Question: How much defocus contrast does a dipole lose because its poles have a finite size?

I am imaging a line-and-space grating of pitch p = 90 nm with a lens of numerical aperture NA = 1.20. As a model of ArF water immersion I assume a vacuum wavelength λ = 193 nm and a lossless liquid of index n = 1.44. The source is a dipole of two uniformly filled circular poles of radius σ_r = 0.10 in units of NA. Each pole is centred at the tilt that sends the zeroth order and one first order through the pupil symmetrically.

Two symmetric plane waves have the same axial wavenumber, so their fringes do not depend on focus. What does the finite pole radius do to this argument? Can the contrast at defocus z be found in closed form? I would like to see two different derivations, with the assumptions of each.

Answer

Your argument holds for the centre of each pole. A source point displaced from the centre in the direction across the lines makes fringes that slide sideways with defocus, and the sum of such fringes has a reduced contrast. For paraxial propagation, with both orders passing the pupil unclipped, defocus multiplies the fringe amplitude by

F = 2J₁(q)/q,   q = 2π r z/(n p),   r = σ_r NA,   (1)

where J₁ is the Bessel function of the first kind and order one. The first derivation below adds the images of the individual source points. The second propagates the two-point correlation of the field in real space. I then insert your numbers and remove the paraxial premise, which at your tilt changes the focus scale by a factor of 1.50.

PREMISES AND CONVENTIONS

P1. The light is a monochromatic scalar field E with time factor exp(−iωt) and intensity |E|². The vacuum wavenumber is k = 2π/λ.

P2. The image forms in a homogeneous lossless medium of index n > NA. The transverse position is R = (x, y), and z is the distance from best focus in this medium, positive along the propagation. A plane wave is labelled by its numerical direction ρ, a transverse vector of length n sin θ, where θ is the angle to the axis. The wave is

exp(ikρ·R + ikwz),   w = √(n² − |ρ|²).   (2)

Mask lengths and illumination directions are referred to the wafer side.

P3. The mask is thin, with lines along y and an amplitude transmission that does not depend on the direction of incidence:

t(x) = Σₘ cₘ exp(imGx),   G = 2π/p.

The coefficients are real, with c₋ₘ = cₘ and with c₀ and c₁ positive. Order m adds mλ/p to the x component of ρ.

P4. The source consists of two discs of radius r in the ρ plane, centred at (s, 0) and (−s, 0), where

s = λ/(2p),   so that ks = G/2.   (3)

The power per unit area of the ρ plane is the same everywhere on both discs. Each source point sends one plane wave onto the mask (Köhler illumination), and different points are mutually incoherent. The total incident intensity is 1.

P5. The lens passes waves with |ρ| ≤ NA to the plane z = 0 without change of relative amplitude or phase, and blocks the others. The diffracted copies of a pole are discs centred at ±s, ±3s and so on along the x axis. I require

s + r ≤ NA   and   3s − r > NA,   (4)

so that the two inner copies pass whole and the rest are blocked.

P6. Propagation is paraxial, which means that w in (2) is replaced by

w = n − |ρ|²/(2n).   (5)

Both routes will give an image of the form

I(x, z) = (c₀² + c₁²) [1 + C₀ F cos Gx],   C₀ = 2c₀c₁/(c₀² + c₁²),   (6)

with F = 1 at z = 0. The contrast, defined as (I_max − I_min)/(I_max + I_min), is then C₀|F|.

ROUTE 1: ADD THE IMAGES OF THE SOURCE POINTS

Step 1. The image of one point.

Take the point (s + a, b) of the right pole, with a² + b² ≤ r². By (3) and (4) its transmitted orders are m = 0 and m = −1, with directions

ρ₊ = (s + a, b),   ρ₋ = (−s + a, b).

Let w₊ and w₋ be the corresponding values of w. The field is

E = c₀ exp(ikρ₊·R + ikw₊z) + c₁ exp(ikρ₋·R + ikw₋z).

The transverse wavevectors differ by 2ks = G along x, so

|E|² = c₀² + c₁² + 2c₀c₁ cos(Gx + ψ),   ψ = kz(w₊ − w₋).   (7)

The point (−s + a, b) of the left pole sends its order 0 along ρ₋ and its order +1 along ρ₊. This exchanges c₀ and c₁ and leaves (7) unchanged. The two poles therefore give the same image, and it suffices to average over one of them.

Step 2. The defocus phase.

The squared directions differ by

|ρ₊|² − |ρ₋|² = (s + a)² − (s − a)² = 4sa.

With (5) this gives w₊ − w₋ = −2sa/n, and hence

ψ = −2ksaz/n = −Gaz/n.   (8)

The offset b along the lines has dropped out. For a = 0 the phase vanishes at every z, which is your symmetry argument and the sense in which the tilt (3) is optimal. For other points the fringe is cos[G(x − az/n)]. It keeps its full contrast but is displaced by az/n.

Step 3. The incoherent sum.

By P4 the intensities add. The chord of the disc at offset a has length 2√(r² − a²), so the fraction of the power between a and a + da is W(a) da, with

W(a) = 2√(r² − a²)/(πr²).

Expand the displaced fringe as

cos Gx cos(Gaz/n) + sin Gx sin(Gaz/n).

The weight W is even in a, so the second term averages to zero. The image takes the form (6), and with a = ru its factor is

F = (2/π) ∫ √(1 − u²) cos(qu) du,   (9)

where u runs from −1 to 1 and q = Grz/n = 2π r z/(n p). Thus q is the magnitude of the fringe phase shift for the points of the pole with |a| = r, taken with the sign of z.

Step 4. The integral.

Define the even moments over the same interval,

Mⱼ = (2/π) ∫ u²ʲ √(1 − u²) du.

The area of a half disc gives M₀ = 1. For j ≥ 1, use

d/du [u²ʲ⁻¹ (1 − u²)^(3/2)] = √(1 − u²) [(2j − 1)u²ʲ⁻² − (2j + 2)u²ʲ].

The bracket on the left vanishes at both ends of the interval, so integration gives (2j + 2)Mⱼ = (2j − 1)Mⱼ₋₁. The solution of this recurrence is

Mⱼ = (2j)!/[4ʲ j! (j + 1)!].

The cosine series converges uniformly on the interval and can be integrated term by term. Its factor 1/(2j)! cancels the (2j)! in the moment, leaving

F = Σⱼ (−1)ʲ (q/2)²ʲ/[j! (j + 1)!],   j = 0, 1, 2, …   (10)

The power series of J₁(q) is this same sum multiplied by q/2. Hence F = 2J₁(q)/q, which is (1).

ROUTE 2: PROPAGATE THE MUTUAL INTENSITY

This route follows the correlation function

Γ(R₁, R₂; z) = ⟨E(R₁, z) E*(R₂, z)⟩,

where the brackets denote an ensemble average. The image intensity is Γ at R₁ = R₂. The poles are mutually incoherent, so their contributions to Γ add. I treat the right pole first, normalised to unit incident intensity.

Step 1. The correlation at best focus.

Write the illumination as a carrier times a random envelope, exp(iGx/2) V(R). The envelope contains transverse wavevectors of length up to kr. Its correlation depends on the separation of the two points and not on their mean position:

⟨V(R₁) V*(R₂)⟩ = μ(ξ, η),   ξ = x₁ − x₂,   η = y₁ − y₂.

By this definition μ(0, 0) = 1 and μ(−ξ, −η) = μ*(ξ, η). The form of μ is left open until step 4.

Multiplication by t(x) produces spectral bands of radius kr centred at (m + 1/2)G. By (4) the lens passes the bands m = 0 and m = −1 whole, so the envelope reaches the focal plane undistorted:

E(R, 0) = V(R) [c₀ exp(iGx/2) + c₁ exp(−iGx/2)].

With the mean coordinates X = (x₁ + x₂)/2 and Y = (y₁ + y₂)/2, the correlation at z = 0 is

Γ = μ(ξ, η) [c₀² exp(iGξ/2) + c₁² exp(−iGξ/2) + 2c₀c₁ cos GX].   (11)

Step 2. The equation of motion.

Put E = U exp(iKz), with K = nk. Premise P6 is equivalent to the paraxial wave equation

∂U/∂z = ½ (i/K) ∇²U,

where ∇² is the transverse Laplacian. The conjugate field obeys the same equation with the opposite sign of i. Differentiating the product U(R₁)U*(R₂) and averaging gives

∂Γ/∂z = ½ (i/K) (∇₁² − ∇₂²) Γ.

In the mean and difference coordinates, ∂/∂x₁ = ½ ∂/∂X + ∂/∂ξ and ∂/∂x₂ = ½ ∂/∂X − ∂/∂ξ. The difference of their squares is twice ∂²/∂X∂ξ, and the same holds for y. Therefore

∂Γ/∂z = (i/K) (∂²Γ/∂X∂ξ + ∂²Γ/∂Y∂η).   (12)

Step 3. Solution by characteristics.

Equation (12) is linear with constant coefficients, so each Fourier component in X and Y evolves separately. The initial value (11) is independent of Y and contains three harmonics of X. Write

Γ = Σₗ gₗ(ξ, η, z) exp(ilGX),   l = −1, 0, 1.

Substitution turns (12) into a transport equation for each harmonic,

∂gₗ/∂z = −(lG/K) ∂gₗ/∂ξ.

Its solution is a rigid translation in the separation ξ:

gₗ(ξ, η, z) = gₗ(ξ − lΔ, η, 0),   Δ = Gz/K = λz/(n p).   (13)

The harmonic l = 0 does not move, so the mean intensity stays at c₀² + c₁². The harmonics l = ±1 both start as c₀c₁μ. Setting ξ = η = 0 and X = x gives

I(x, z) = c₀² + c₁² + 2c₀c₁ Re[μ(Δ, 0) exp(−iGx)].   (14)

The length Δ has a geometric meaning. The two beams travel with paraxial slopes ±s/n. Traced back to the focal plane from a point at defocus z, they start 2sz/n = Δ apart. The fringe amplitude is set by the coherence of the illumination across that distance.

For the left pole, c₀ and c₁ change places in (11) and the envelope has the same μ. Expression (14) is symmetric in c₀ and c₁, so it is also the image of the whole dipole.

Step 4. The coherence of a disc source.

For an incoherent source in Köhler illumination, the van Cittert–Zernike theorem gives μ as the normalised Fourier transform of the source. With the carrier removed,

μ(ξ, η) = (1/(πr²)) ∬ exp[ik(aξ + bη)] da db,   (15)

taken over a² + b² ≤ r². The disc is symmetric under a → −a, so μ(Δ, 0) is real and even in Δ. Comparison of (14) with (6) then shows that F = μ(Δ, 0).

This function can be found from a differential equation. Scale the variables to α = k|Δ|a and β = k|Δ|b, so that the disc has radius v = kr|Δ|. Then

μ(Δ, 0) = A(v)/(πv²),   A(v) = ∬ exp(iα) dα dβ.

Let B(v) be the mean of exp(iα) on the circle of radius v, and let primes denote derivatives with respect to v. Enlarging the disc by a thin ring gives

A′ = 2πvB.

The Laplacian of exp(iα) in the (α, β) plane is −exp(iα). By the divergence theorem, the integral of this Laplacian over the disc equals the outward flux of the gradient through the rim, so

−A = 2πvB′.

Eliminating B gives A″ − A′/v + A = 0. The substitution A = 2πv f(v) turns this into

v²f″ + vf′ + (v² − 1)f = 0,

which is Bessel's equation of order one. For a small disc A tends to the area πv², so f must behave as v/2. This excludes the solution that is singular at the origin and fixes f = J₁(v). Hence

μ(Δ, 0) = 2J₁(v)/v.   (16)

Finally, (13) gives

krΔ = (2π/λ) r λz/(n p) = 2π r z/(n p) = q.

Thus v = |q|. Since 2J₁(q)/q is even, (16) is again the result (1).

THE PARAXIAL RESULT FOR YOUR NUMBERS

The pole radius is r = 0.120. The pole centre is at s = 1.072, or 0.894 in units of NA. Both conditions (4) hold, since s + r = 1.192 and 3s − r = 3.097, against NA = 1.20. If the poles are recentred for each pitch, (4) is equivalent to

λ/[2(NA − r)] ≤ p < 3λ/[2(NA + r)],

which here is the range from 89.4 nm to 219 nm.

For the mask I assume equal opaque lines and clear spaces, with x = 0 at the centre of a space. Integration over the clear half of the period gives c₀ = 1/2 and c₁ = 1/π, so the contrast of this model at best focus is C₀ = 0.906. The factor F does not depend on this choice.

The first two terms of (10) give F = 1 − q²/8 + O(q⁴), so the loss starts quadratically in z. Solving (1) for particular levels and using z = n p q/(2πr) gives:

F = 0.9 at q = 0.910, or |z| = 156 nm.
F = 1/2 at q = 2.22, or |z| = 381 nm.
F first vanishes at q = 3.83, or |z| = 659 nm.

In the language of route 2, the last line is the defocus at which Δ reaches the first zero of the coherence function, at a separation of 981 nm. Between the first and second positive zeros of J₁ the factor F is negative, so bright and dark lines change places. All three focus distances scale as n p/(σ_r NA): halving the pole radius doubles them.

REMOVING THE PARAXIAL PREMISE

The central rays of your two beams travel at the angle θ₀ given by sin θ₀ = s/n = 0.745. This is θ₀ = 48.1°, with cos θ₀ = 0.668. The effect of P6 at this angle can be calculated from route 1, because (7) was obtained without it.

The square roots in (2) satisfy w₊² − w₋² = −4sa. Dividing by w₊ + w₋ gives

ψ = −2Gaz/(w₊ + w₋).   (17)

Reversing a exchanges w₊ and w₋, so ψ is odd in a and the sine term still averages to zero. The image keeps the form (6), with F replaced by

F_full = (1/(πr²)) ∬ cos[2Gaz/(w₊ + w₋)] da db,   (18)

taken over the disc.

The sum w₊ + w₋ is even in a and in b, and equals 2n cos θ₀ at the pole centre. It follows that ψ = −Gaz/(n cos θ₀), up to terms of third order in the offsets a and b. This is (8) with n replaced by n cos θ₀. Keeping this linear term and repeating steps 3 and 4 of route 1 gives

F_tilt = 2J₁(Q)/Q,   Q = q/cos θ₀ = 2π r z/(n p cos θ₀).   (19)

Formula (19) is an expansion in the size of the pole, with the tilt kept to all orders. It fits the geometry of route 2: two rays at angles ±θ₀ separate by 2z tan θ₀, and kr times this distance equals Q.

The table compares (1), (19) and a numerical integration of (18) for the model.

z in nm | q | F from (1) | F_tilt from (19) | F_full from (18)
100 | 0.582 | 0.958 | 0.908 | 0.906
200 | 1.164 | 0.840 | 0.665 | 0.660
300 | 1.745 | 0.665 | 0.357 | 0.349
400 | 2.327 | 0.460 | 0.082 | 0.076
500 | 2.909 | 0.256 | -0.087 | -0.087
700 | 4.072 | -0.046 | -0.084 | -0.073

Over these rows the largest departure from F_full is 0.011 for (19) and 0.38 for (1), so (19) is the closer closed form at your tilt. It multiplies each paraxial focus distance by cos θ₀. The level 0.9 is then reached at |z| = 104 nm, half contrast at 254 nm and the first zero at 440 nm.

The contrast factor F is plotted against the defocus z for p = 90 nm, NA = 1.20, σ_r = 0.10, λ = 193 nm and n = 1.44, with (1) and (19) as curves and the tabulated values of (18) as points. The curve of (19) is the paraxial curve compressed along z by the factor cos θ₀ = 0.668, and it follows the points closely. Beyond its first zero it is negative, so bright and dark lines have already changed places at z = 500 nm, where (1) still predicts F = 0.256.

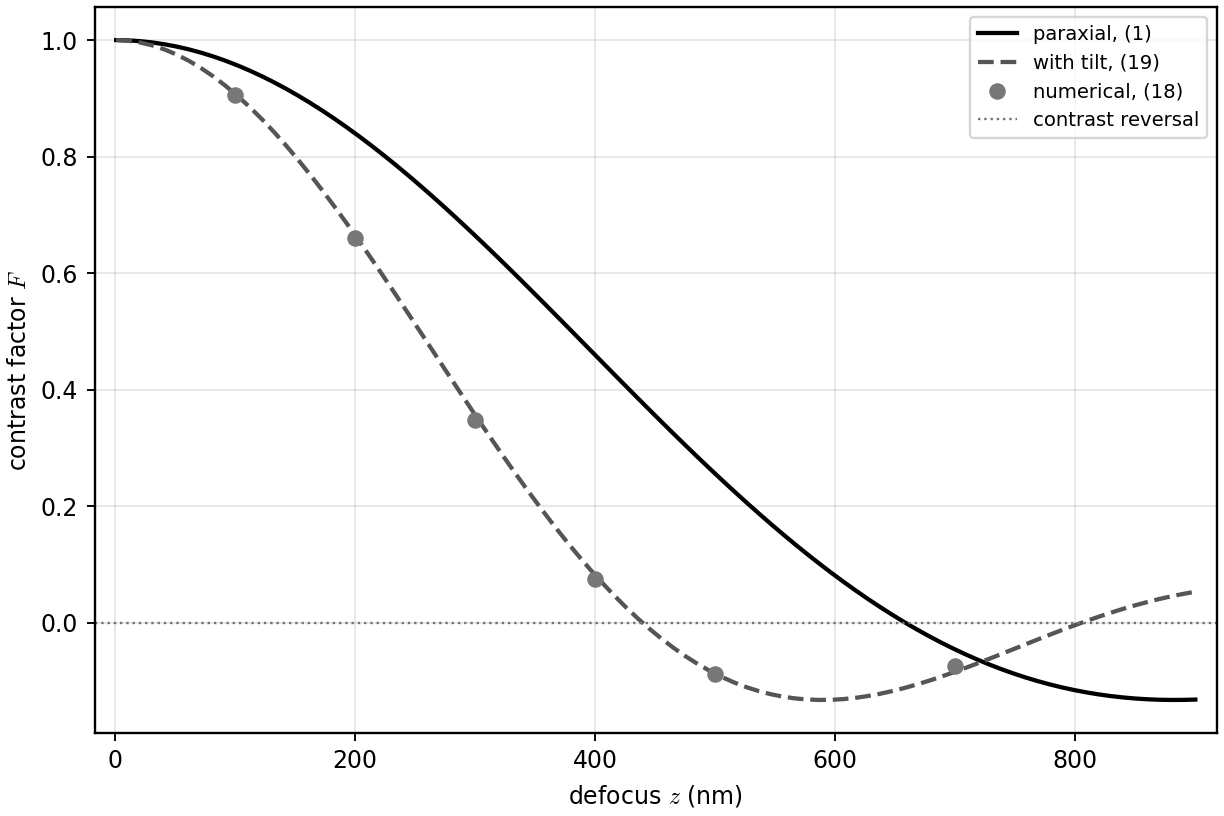

WHAT EACH ROUTE ASSUMES

Both routes rest on P1 to P6: a scalar field, a homogeneous medium, a thin symmetric mask, uniform incoherent poles at the optimum tilt, an aberration-free lens that passes two whole orders, and paraxial propagation. Their agreement therefore checks the calculation within that model. They differ in where the premises enter.

Route 1 uses the incoherence of the source at the outset, to replace a sum of fields by a sum of intensities. It uses (4) point by point: every source point must deliver the same two orders, or the average would not run over the whole disc with the weight W. The paraxial premise enters at the single step (8), which is why it could be removed to give (18). The circular shape and uniform filling enter through W, so another pole shape or filling changes the weight and leaves (7) and (8) as they are.

Route 2 also uses the incoherence at the outset: the contributions of the two poles to Γ add, and the envelope has a correlation depending on separation alone. It assumes a spectrum narrow enough for the lens to pass two bands undistorted. It needs no statistics beyond this second-order correlation. The paraxial premise is built into the equation of motion (12), and it is what makes the propagation a rigid translation. Up to (14) no pole shape has been used. The circular shape and uniform filling enter at (15), through the van Cittert–Zernike theorem, and the Bessel function belongs to the illumination before any defocus is applied.

The centring of the poles enters route 1 as the evenness of W, and route 2 as the reality of μ. To see its role, move the poles to ±(s + e), with s + |e| + r ≤ NA and 3s − |e| − r > NA so that the same orders pass. In route 1 the fringes of the two poles acquire opposite displacements ±ez/n. In route 2 their coherence functions acquire the factors exp(±ikeξ). Averaging the two poles gives, by either route, the paraxial factor

F = [2J₁(q)/q] cos[2π e z/(n p)].

Its magnitude cannot exceed that of (1), and it reduces to (1) at the optimum tilt e = 0.